Die-to-die residual caused by misregistration

1. The difference image

Die-to-die inspection subtracts the image of one die from the image of the same area on another. Let both dies carry the same array of parallel copper lines, running along y with pitch p, so that the signal is a function of x. The first image is I(x), and the second is the same function displaced by u, J(x) = I(x − u). The displacement u, called the misregistration, is the same at every point. The two images have equal gain and offset, and they are free of noise until Section 8. The difference image and its variance are

D(x) = I(x − u) − I(x),   V(u) = ⟨D²⟩ − ⟨D⟩².   (1)

The brackets denote the mean over one period, taken over the pixels for a sampled image and over continuous x otherwise. We call V the residual variance and √V the rms residual, and we write σ² for the variance of a single image. Signals are dimensionless fractions of the detector's full scale. Spatial frequency f is counted in cycles per unit length, and sinc t stands for sin(πt)/(πt).

The pixels have width a = 100 nm and adjoin one another without gaps. The function I(x) includes the averaging over the pixel width, so pixel n reads I_n = I(na) in the first image and J_n = I(na − u) in the second. The pitch is taken to be a whole number N of pixels, p = Na, and the N readings of one period then describe the whole image.

2. An image with few modes

The copper lines are represented by a model pattern of stripes with assumed width w = 150 nm, one of them centred at x = x₀. Before imaging, the signal has an assumed level b = 0.2 between the stripes and is higher on them by an assumed step Δ = 0.6. All numerical results below belong to this model.

The pattern has the mean Ī = b + Δw/p. Integrating the stripe against cos[2πk(x − x₀)/p] and multiplying by 2/p gives the amplitude of harmonic k, which is 2Δ sin(πkw/p)/(πk). The sine terms vanish because the stripe is symmetric about x₀.

The optics are assumed to act linearly on this signal, with the transfer function H(f) = 1 − |f|/f_c for |f| < f_c and H(f) = 0 otherwise. The assumed cut-off period is 1/f_c = 200 nm, which equals 2a. Averaging a cosine of frequency f over one pixel multiplies it by sinc(fa). The image is therefore

I(x) = Ī + Σ A_k cos[2πk(x − x₀)/p],   k = 1, 2, …,   (2)

A_k = 2Δ [sin(πkw/p)/(πk)] H(k/p) sinc(ka/p).   (3)

A harmonic passes the optics if k/p < 1/(2a), that is, if 2k < N. A pitch of three pixels leaves one harmonic, and a pitch of five pixels leaves two.

The pixel sums that follow rest on the finite geometric series. For an integer m that is not a multiple of N,

Σ exp(2πimn/N) = 0,   summed over n = 0, …, N − 1.   (4)

Hence a sine or cosine of the angle 2πmn/N plus any constant has zero mean over the N pixels.

3. Three pixels and one mode

Take N = 3, so that p = 300 nm, and write A for A₁. Introduce the phase of the pattern on the pixel grid, φ = −2πx₀/p, the phase at pixel n, φ_n = 2πn/N + φ, and the displacement expressed as an angle, θ = 2πu/p. The six readings are

I_n = Ī + A cos φ_n,   J_n = Ī + A cos(φ_n − θ),   n = 0, 1, 2.   (5)

By (4) with m = 1, both images have the pixel mean Ī. Since cos² φ_n = (1 + cos 2φ_n)/2, equation (4) with m = 2 gives both the variance σ² = A²/2.

The formula for the difference of two cosines turns the difference image into

D_n = 2 sin(θ/2) · A sin(φ_n − θ/2).   (6)

It is a sinusoid with the period of the lines and the amplitude 2|sin(θ/2)| · A. Its mean over the three pixels is zero, and the mean of sin²(φ_n − θ/2) is 1/2, again by (4). The residual variance is

V = 2A² sin²(θ/2) = A²(1 − cos θ) = 2σ²[1 − cos(2πu/p)].   (7)

This holds for every u, whether or not it is a whole number of pixels. The phase φ has dropped out, so V does not depend on where the lines lie on the pixel grid.

Equation (7) has a geometrical form. Collect the three readings into a vector r. The two vectors with components cos(2πn/3) and sin(2πn/3) are orthogonal to each other and to (1, 1, 1), and each has length √(3/2). Together with (1, 1, 1) they form a basis, so any three readings can be written as in (5) with suitable Ī, A and φ. As φ varies, r moves on a circle of radius A√(3/2) about the axis (1, 1, 1). Misregistration replaces φ by φ − θ and thus rotates r through the angle θ about this axis. The difference image is the chord, whose length is 2|sin(θ/2)| times the radius, and its squared length divided by the three pixels is (7).

The matrix of the rotation has the elements

T_nm(θ) = (1/3){1 + 2 cos[2π(n − m)/3 − θ]},   (8)

as one verifies by forming Σ T_nm I_m over m with the help of (4), which returns J_n. Let E be the unit matrix and P the matrix with all elements 1/3, which replaces each reading by the mean. The elements of E − P are (2/3) cos[2π(n − m)/3], so (8) gives T + Tᵀ = 2P + 2(E − P) cos θ. A rotation satisfies TᵀT = E, and therefore

(T − E)ᵀ(T − E) = 2(1 − cos θ)(E − P).   (9)

The eigenvalues of this matrix are 0, for the uniform image, and 2(1 − cos θ), twice, for the modulated images. Multiplying (9) by rᵀ on the left and r on the right and dividing by the number of pixels gives V on one side and 2(1 − cos θ)σ² on the other. The mean brightness contributes nothing, and the variance of the image is passed to the difference with the factor 2(1 − cos θ).

To see that three pixels are needed, sample a cosine of given amplitude A with two pixels per period. Equation (6) still holds, but now D₁ = −D₀, and the second harmonic in the square no longer averages to zero. The variance becomes

V = 4A² sin²(θ/2) sin²(φ − θ/2)   for N = 2.   (10)

Depending on φ, it takes any value between zero and twice the value (7), so amplitude and frequency do not determine it. With one pixel per period, all readings of the difference are equal and their variance is zero. Three is thus the smallest number of pixels per period for which (7) holds at every position of the pattern.

4. The general statement

Let I(x) now be any real image of period p with finite mean square, and write it as I(x) = Σ c_k exp(2πif_k x), where f_k = k/p and k runs over all integers. Its two-sided spectrum, with the mean removed, is defined as

S(f) = Σ |c_k|² δ(f − f_k),   summed over k ≠ 0.   (11)

All integrals over f run from −∞ to ∞. Because the image is real, S is even in f, and Parseval's theorem gives σ² = ∫ S(f) df.

A displacement by u multiplies c_k by exp(−2πif_k u). The difference image thus has the coefficients c_k[exp(−2πif_k u) − 1]. The one with k = 0 vanishes, so ⟨D⟩ = 0. The squared modulus of the bracket is 2[1 − cos(2πf_k u)], and Parseval's theorem applied to D gives

V(u) = 2 ∫ S(f) [1 − cos(2πfu)] df.   (12)

The same equation holds for a random image that is stationary in the wide sense and has a continuous covariance C, the brackets then denoting ensemble means. Expanding the square in (1) gives V = 2[C(0) − C(u)]. The Wiener–Khinchin theorem gives C(u) = ∫ S(f) cos(2πfu) df, and (12) follows. In either case V is even in u and lies between 0 and 4σ².

For a periodic image, (12) was derived with the mean over continuous x. Suppose that the highest harmonic in the image is k_max. Then D² contains harmonics up to 2k_max, and if 2k_max < N, equation (4) removes every one of them from the pixel mean except the constant term. Under this condition the pixel variance equals the continuous variance. The optics of Section 2 enforce it for every N.

For small displacements define the moments of the spectrum and the quadratic estimate

M_j = ∫ f^j S(f) df,   V_q = (2πu)² M₂ = G²u².   (13)

Differentiation multiplies c_k by 2πif_k, so G² = (2π)²M₂ is the mean square of the slope dI/dx. The quantity 2[1 − cos(2πfu)]/u² is bounded by (2πf)² and tends to it as u → 0. If M₂ is finite, the dominated convergence theorem then gives V/u² → G². The rms residual tends to the rms slope of the image multiplied by |u|.

The error of this limit can be bounded. For real z, Taylor's theorem gives z²/2 − z⁴/24 ≤ 1 − cos z ≤ z²/2. Put z = 2πfu, multiply by twice the non-negative function S(f) and integrate. If M₄ is finite,

V_q − (2πu)⁴M₄/12 ≤ V ≤ V_q.   (14)

For a spectrum confined to |f| ≤ f_c = 1/(2a), one has M₄ ≤ f_c²M₂, and the relative shortfall obeys

0 ≤ (V_q − V)/V_q ≤ (2πu)²M₄/(12M₂) ≤ (πu/a)²/12.   (15)

5. The three-pixel model compared with the general statement

The cosine in (5) consists of two exponentials, each with a coefficient of modulus A/2. Its spectrum is a pair of lines,

S(f) = (A²/4) [δ(f − 1/p) + δ(f + 1/p)].   (16)

Their total weight is A²/2, the pixel variance found in Section 3. In (12) each line contributes (A²/2)(1 − cos θ), and the two together give A²(1 − cos θ), which is (7). The double eigenvalue of (9) is the factor 2[1 − cos(2πfu)] evaluated at the two frequencies ±1/p, and the zero eigenvalue is the same factor at f = 0.

The moments of (16) are M₂ = A²/(2p²) and M₄ = A²/(2p⁴). Hence

V_q = A²θ²/2,   V/V_q = sinc²(u/p).   (17)

The first expression is also the leading term of the Taylor series of (7). The bound on the relative shortfall in (15) becomes θ²/12.

At this pitch the stripes fill half the period, H(1/p) = 1/3 and sinc(1/3) = 3√3/(2π). Equation (3) reduces to A = √3 Δ/π² = 0.1053. The mean signal is Ī = 0.500, the standard deviation of the image is σ = 0.0745, and its rms slope is G = 0.00156 per nm. For an assumed line position x₀ = 30 nm and a misregistration u = 10 nm, the angle is θ = 0.2094 rad, and (5) gives these readings:

n     I_n     J_n     D_n
0     0.58519     0.57046     -0.01473
1     0.51101     0.53254     0.02153
2     0.40381     0.39700     -0.00680

The three differences sum to zero, and the mean of their squares is 2.423 × 10⁻⁴. The spectral formula (12) gives V = 2.423 × 10⁻⁴, and the quadratic estimate gives V_q = 2.432 × 10⁻⁴. The relative shortfall is 0.3650 %, below its bound θ²/12 = 0.3655 %. The last bound in (15), which applies to any spectrum within the cut-off, is 0.822 % at this displacement.

For other displacements, (7) and (17) give:

u (nm)     √V     √V_q     V/V_q
2     0.00312     0.00312     0.9999
10     0.0156     0.0156     0.9963
25     0.0385     0.0390     0.9774
50     0.0745     0.0780     0.9119
100     0.129     0.156     0.6839
150     0.149     0.234     0.4053

At half a pixel, θ = π/3 and V = σ², so the difference image has as much variance as either original. At one pixel the rotation permutes the three readings cyclically, and V = 3σ². At half the pitch the modulation is reversed and V reaches its maximum, 4σ². At u = p the lines coincide again and V returns to zero.

The exact rms residual √V from (7) is compared in the figure with the estimate √V_q = G|u|, as a function of u for the three-pixel array with p = 300 nm and A = 0.1053. The two stay close up to half a pixel, where the exact value lies 4.5 % below the estimate. Beyond that the estimate keeps rising linearly, while √V reaches its maximum 2σ = 0.149 at half the pitch and falls back towards zero as u approaches p.

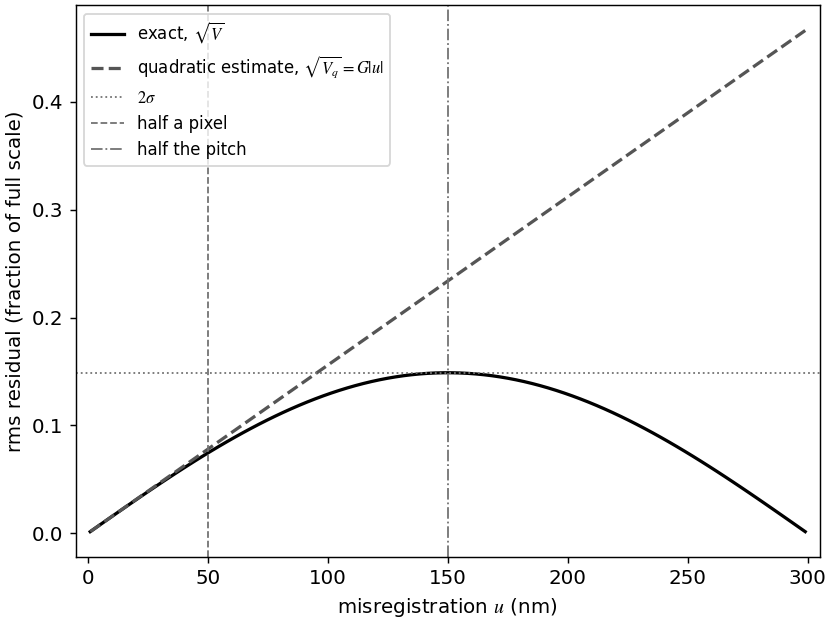

6. Five pixels and two modes

A second harmonic shows how (12) weights different frequencies. Keep the stripe width and the optics, and take N = 5, so that p = 500 nm. Equation (3) gives A₁ = 0.1735 and A₂ = 0.02749. With θ and φ_n defined for the new pitch, the step that led to (6) applies to each harmonic:

D_n = 2A₁ sin(θ/2) sin(φ_n − θ/2) + 2A₂ sin θ sin(2φ_n − θ).

In the square of this expression, the product of the two terms contains the harmonics m = 1 and 3, and the separate squares contain constants and the harmonics m = 2 and 4. None of these m is a multiple of 5, so (4) leaves the constants:

V = A₁²(1 − cos θ) + A₂²(1 − cos 2θ).   (18)

This is (12) for a spectrum with lines of weight A₁²/4 at ±1/p and A₂²/4 at ±2/p. The image variance and the second moment are

σ² = (A₁² + A₂²)/2,   M₂ = (A₁² + 4A₂²)/(2p²).   (19)

The second harmonic carries 2.45 % of the image variance, but its weight of 4 in M₂ gives it 9.13 % of the residual variance in the limit of small u. At u = p/2 it is displaced by one of its own periods and contributes nothing, which leaves V = 2A₁².

At u = 10 nm the mean square of the five pixel differences is 2.610 × 10⁻⁴. Equation (18) gives 2.610 × 10⁻⁴, and the quadratic estimate gives 2.614 × 10⁻⁴. The image variance of this array is 2.78 times that of the three-pixel array, while its residual variance at the same displacement is 1.08 times as large. The second ratio is the smaller because the wider array has most of its variance at a lower frequency, where the weight f² in M₂ is smaller.

7. Sharp edges

The quadratic limit was derived for finite M₂. To examine a pattern without this property, take the stripes of Section 2 with neither optical blur nor pixel averaging, and average over continuous x. For |u| no larger than either w or p − w, the difference is +Δ on one strip of width |u| in each period, −Δ on another, and zero elsewhere. Therefore

V = 2Δ²|u|/p.   (20)

For w = p/2 the coefficients have |c_k|² = Δ²/(π²k²) at odd k and vanish at even k ≠ 0. Combining the lines at positive and negative frequency, (12) becomes

V = (4Δ²/π²) Σ (1 − cos kθ)/k²,   k = 1, 3, 5, ….   (21)

The sum is the Fourier series of a triangular wave and equals π|θ|/4 for |θ| ≤ π. Inserting θ = 2πu/p reproduces (20), so the general formula holds for this pattern too. Each odd harmonic, however, adds the same amount 2Δ²/(π²p²) to M₂, and the moment diverges. The residual variance is accordingly linear in |u|. The cut-off of the optics makes M₂ finite and so produces the quadratic law of the imaged lines.

8. A tolerance for registration

Add to each pixel of each image an independent noise of zero mean and assumed standard deviation s = 0.005. The cross terms between noise and signal average to zero, and the expected mean square of the difference is V + 2s². Define the registration tolerance u* as the smallest positive displacement at which the two contributions are equal. For the three-pixel model with s ≤ A, equation (7) gives sin(θ/2) = s/A, or

u* = (p/π) arcsin(s/A).   (22)

For a general spectrum with finite M₂, setting V_q = 2s² gives

u_q = (s/G)√2.   (23)

Since V ≤ V_q, every displacement with |u| ≤ u_q keeps the residual variance at or below the noise contribution. For the three-pixel array, u_q = sp/(πA) = 4.534 nm, and (22) gives u* = 4.536 nm, which is 0.0454 of a pixel. For the five-pixel array, (23) gives u_q = 4.37 nm.

Suppose that the images are aligned to the nearest whole pixel, and that the remaining displacement is uniformly distributed between −a/2 and a/2. The mean of cos(2πfu) over this interval is sinc(fa), so the mean of (12) is

V_mean = 2 ∫ S(f) [1 − sinc(fa)] df.   (24)

For the three-pixel array this is A²[1 − 3√3/(2π)] = 0.00192, or 38.4 times the noise contribution 2s². Alignment by whole pixels therefore leaves this model dominated by misregistration.

The rotation (8) allows alignment by a fraction of a pixel. Let u′ be an estimate of u, taken to be independent of the pixel noise, and put θ′ = 2πu′/p. Apply T(−θ′) to the readings of the second image. Rotations about one axis add, so T(−θ′)T(θ) = T(θ − θ′), and the residual variance is (7) with u − u′ in place of u. An orthogonal matrix leaves uncorrelated noise of equal variance unchanged in its covariance, so the noise contribution remains 2s². The residual variance of the three-pixel array then stays at or below the noise contribution whenever the error of the estimate satisfies |u − u′| ≤ 4.54 nm.